An adatom hopping between two sites on a surface must cross an energy barrier, and straining the surface changes its height. Take a model hop with path coordinate $q$ and energy $E = V(3q^2-2q^3) - \eta(a+bq)$, where $\eta$ is the strain and $V$, $a$ and $b$ are constant energies, with $V>0$. Without strain, the minimum lies at $q=0$ and the top at $q=1$, a height $V$ above it. If we keep using these two points under strain, the barrier is simply $V-b\eta$. How far can this formula be trusted?

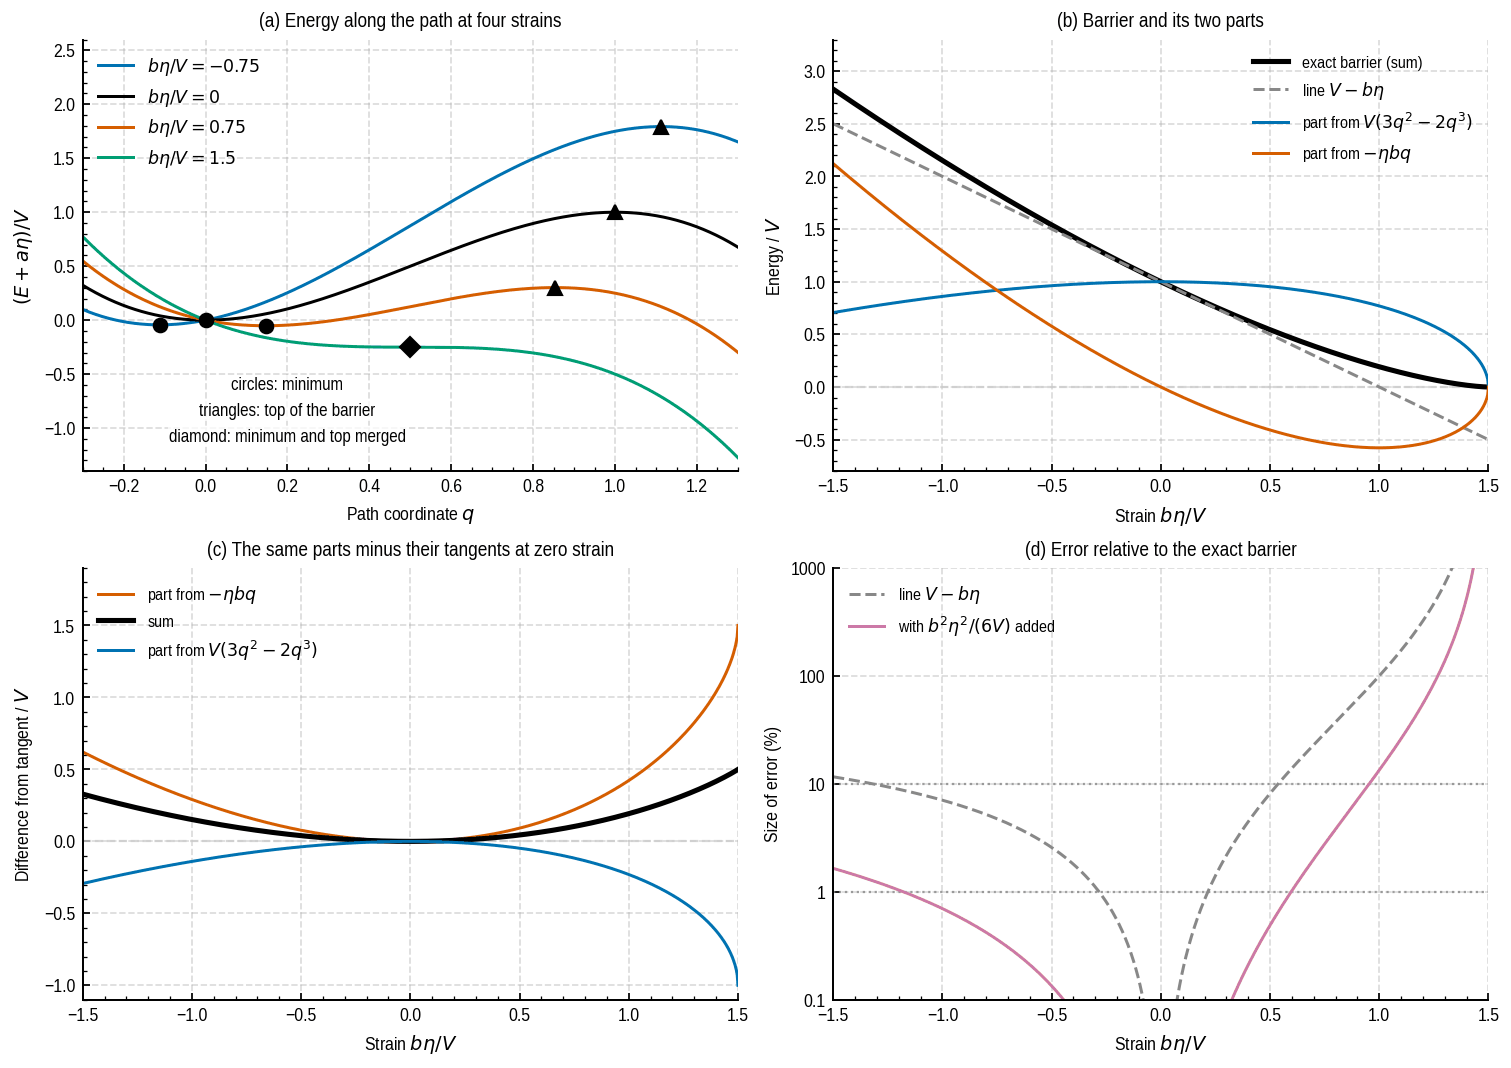

Panel (a) shows what the formula leaves out. Follow the orange curve. The formula reads it at $q=0$ and $q=1$, where its heights are 0 and 0.25. But the circle, the true minimum, lies a little lower than the curve at $q=0$, and the triangle, the true top, a little higher than the curve at $q=1$. Both differences make the true barrier taller than the formula says. The same happens on the blue curve, so the dashed line in panel (b) lies below the exact curve on either side of zero. Since each point starts where the energy is flat, the gap grows only as the square of a small strain.

Now choose a tolerance, say 10%, and follow the upper dotted line in panel (d). The dashed curve stays below it for

$$-1.3 \lesssim \frac{b\eta}{V} \lesssim 0.5 .$$

The range is lopsided, and panels (b) and (c) show why. In (c), compare the heights of the black curve at $-1$ and $+1$: the formula misses by similar amounts. In (b), read the exact barrier at the same two strains. On the left, the miss is a small part of a tall barrier; on the right, it is as large as the barrier itself, because the formula has already reached zero. The relative error is therefore 100% at $+1$, but only about 7% at $-1$.

The limits become easier to use when expressed through the formula's own prediction. At $b\eta/V=0.5$ it gives $V-0.5V=0.5V$; at $-1.3$ it gives $2.3V$. For this energy curve, then, the straight line is good to about 10% until it predicts that the barrier has halved or has grown to 2.3 times its original height. What counts is the change of the barrier relative to $V$, not the strain alone: with $b=5V$, a strain of 1% gives $b\eta/V=0.05$, well inside the range.

For a tolerance of 1%, use the lower dotted line. The range you find there is much narrower, but also more nearly symmetric: the barrier has changed little at either end, so similar misses are divided by similar heights. A differently shaped energy curve would have different limits, but the same test applies: compare the neglected term with the barrier that remains.